## Problem

An ArF dry scanner exposes an equal line-space grating of pitch $p=$ 260 nm at wafer level. The stage is tilted along the scan, so each wafer point passes at constant speed and constant dose rate from defocus $-Z$ to $+Z$, with $Z=$ 120 nm.

The model takes an assumed vacuum wavelength $\lambda=$ 193 nm, an assumed image-side index $n=$ 1 and an assumed numerical aperture of 0.85. Illumination is coherent and on axis, the mask is thin and binary, and the electric field lies along the lines. The lens is free of aberrations and passes the amplitudes of the transmitted orders unchanged. The tilt acts through defocus alone.

Find the normalised image log-slope (NILS) of the complete exposure at the line edge. Does the image stay below the edge intensity across the whole line?

**Conventions.** Let $x=0$ be the centre of a space, so that its edges are at $x=\pm p/4$. Defocus $z$ is measured from best focus in the image medium. Intensity is relative to a clear mask. With feature width $w=p/2$,

$$\mathrm{NILS}=-\frac{w}{I}\frac{dI}{dx}\bigg|_{x=p/4}.$$

## Solution

**Comment 1: which orders arrive.** The mask transmits 1 for $|x|<p/4$ and 0 elsewhere in the period. Its Fourier coefficients are

$$a_0=\tfrac12,\qquad a_m=\frac{\sin(m\pi/2)}{m\pi}\quad(m\neq0),$$

so $a_{\pm1}=1/\pi$ and the other even orders vanish. Order $m$ passes if $|m|\lambda/p$ does not exceed the numerical aperture. Here $\lambda/p=$ 0.742, which passes, while $3\lambda/p=$ 2.23 does not. Orders 0 and ±1 form the image.

**Comment 2: where the bracket comes from.** The transverse wavenumber of the first orders is $2\pi/p$. Their axial wavenumber is therefore $(2\pi/\lambda)\sqrt{n^2-\lambda^2/p^2}$, against $2\pi n/\lambda$ for order 0. Over a distance $z$ they fall behind order 0 by the phase

$$\varphi(z)=\frac{2\pi z}{\lambda}\left[n-\sqrt{n^2-\frac{\lambda^2}{p^2}}\right].$$

With $C=\cos(2\pi x/p)$ and the common phase dropped, the field is

$$E=\frac12+\frac{2}{\pi}\,C\,e^{-i\varphi},$$

and the intensity is

$$I=|E|^2=\frac14+\frac{2}{\pi}\,C\cos\varphi+\frac{4}{\pi^2}\,C^2.$$

The last term is free of $\varphi$ because orders +1 and −1 carry the same phase.

**Comment 3: why the edge stays at 1/4.** At $x=p/4$, $C=0$, so $I=1/4$ at every defocus. The slope of $C^2$ contains a factor $C$ and vanishes there too. What remains is

$$-\frac{dI}{dx}\bigg|_{p/4}=\frac{4}{p}\cos\varphi,\qquad \mathrm{NILS}(z)=\frac{p}{2}\cdot\frac{4\cos\varphi/p}{1/4}=8\cos\varphi.$$

**Comment 4: what is averaged.** The focus positions occur at different times, so their intensities add, not their fields. Even spacing in $z$ gives

$$S=\frac{1}{2Z}\int_{-Z}^{Z}\cos\varphi(z)\,dz=\frac{\sin q}{q},\qquad q=\varphi(Z).$$

The log-slope of the averaged image equals the average of the log-slopes here, because the denominator $I=1/4$ is the same at every $z$. Hence

$$\boxed{\mathrm{NILS}=8\,\frac{\sin q}{q}},\qquad q=\frac{2\pi Z}{\lambda}\left[n-\sqrt{n^2-\frac{\lambda^2}{p^2}}\right].$$

**Comment 5: the numbers.** The bracket is dimensionless and equals 0.3299. The lengths cancel in

$q=2\pi\,\times$ (120 nm / 193 nm) × 0.3299 = 1.289 rad.

Thus $S=$ 0.7452 and **NILS = 5.96**. A single exposure at best focus would give 8, and one at $z=\pm Z$ would give $8\cos q=$ 2.22. Dividing the NILS of the scan by $w=$ 130 nm gives its log-slope, 0.0459 nm⁻¹.

**Comment 6: why the square root is kept.** For small $\lambda/(np)$ the bracket tends to $\lambda^2/(2np^2)$, which would give $q\approx\pi\lambda Z/(np^2)=$ 1.08 rad and a NILS of 6.54. At this pitch the small-angle form overstates the NILS by 9.7 per cent.

**Comment 7: what NILS does not show.** The averaged image satisfies

$$\bar I-\frac14=\frac{2}{\pi}\,C\left(S+\frac{2}{\pi}\,C\right).$$

Inside the line, $-1\le C<0$. The whole line is darker than its edge if and only if $S>2/\pi$, the condition set by the line centre, $C=-1$. For $0<q<\pi$, $S$ is the mean of $\cos(uq)$ over $0\le u\le1$ and falls as $q$ grows. It reaches $2/\pi$ at $q=\pi/2$, so the condition in this range is $q<\pi/2$, or

$$Z<\frac{\lambda}{4\left[n-\sqrt{n^2-\lambda^2/p^2}\right]}.$$

The limit is 146 nm, and the scan stays inside it. The line-centre intensity is 0.181, below the edge value of 1/4, so **the whole line stays below the edge intensity**. At the limit NILS is still $16/\pi=$ 5.09, although the line centre has then risen to the edge intensity. A positive edge slope therefore does not prove that the line is darker than its edge throughout.

Compared with a single exposure at best focus, the scan with $Z=$ 120 nm has a gentler edge slope but still keeps the whole line below 1/4, whereas a longer scan with $Z=$ 180 nm leaves the line centre brighter than the edge. The curves show the image from the centre of a space to the centre of a line, with $p=$ 260 nm, $\lambda=$ 193 nm and $n=$ 1 held fixed. All three cross at the line edge, and even the longer scan falls there before rising again inside the line.

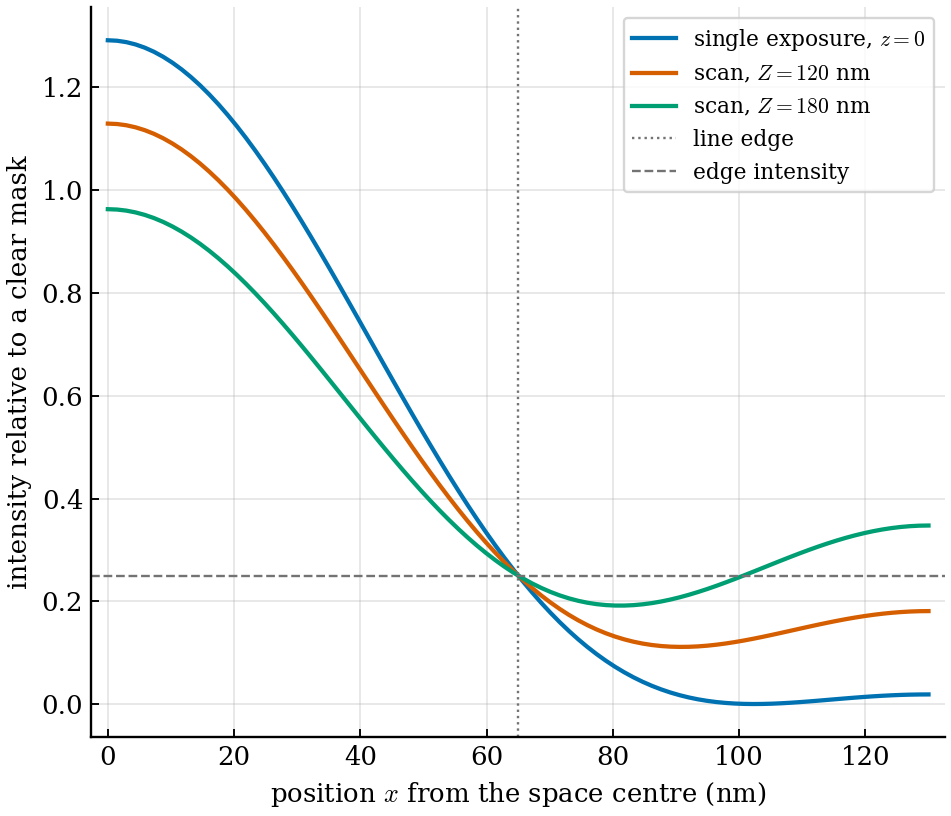

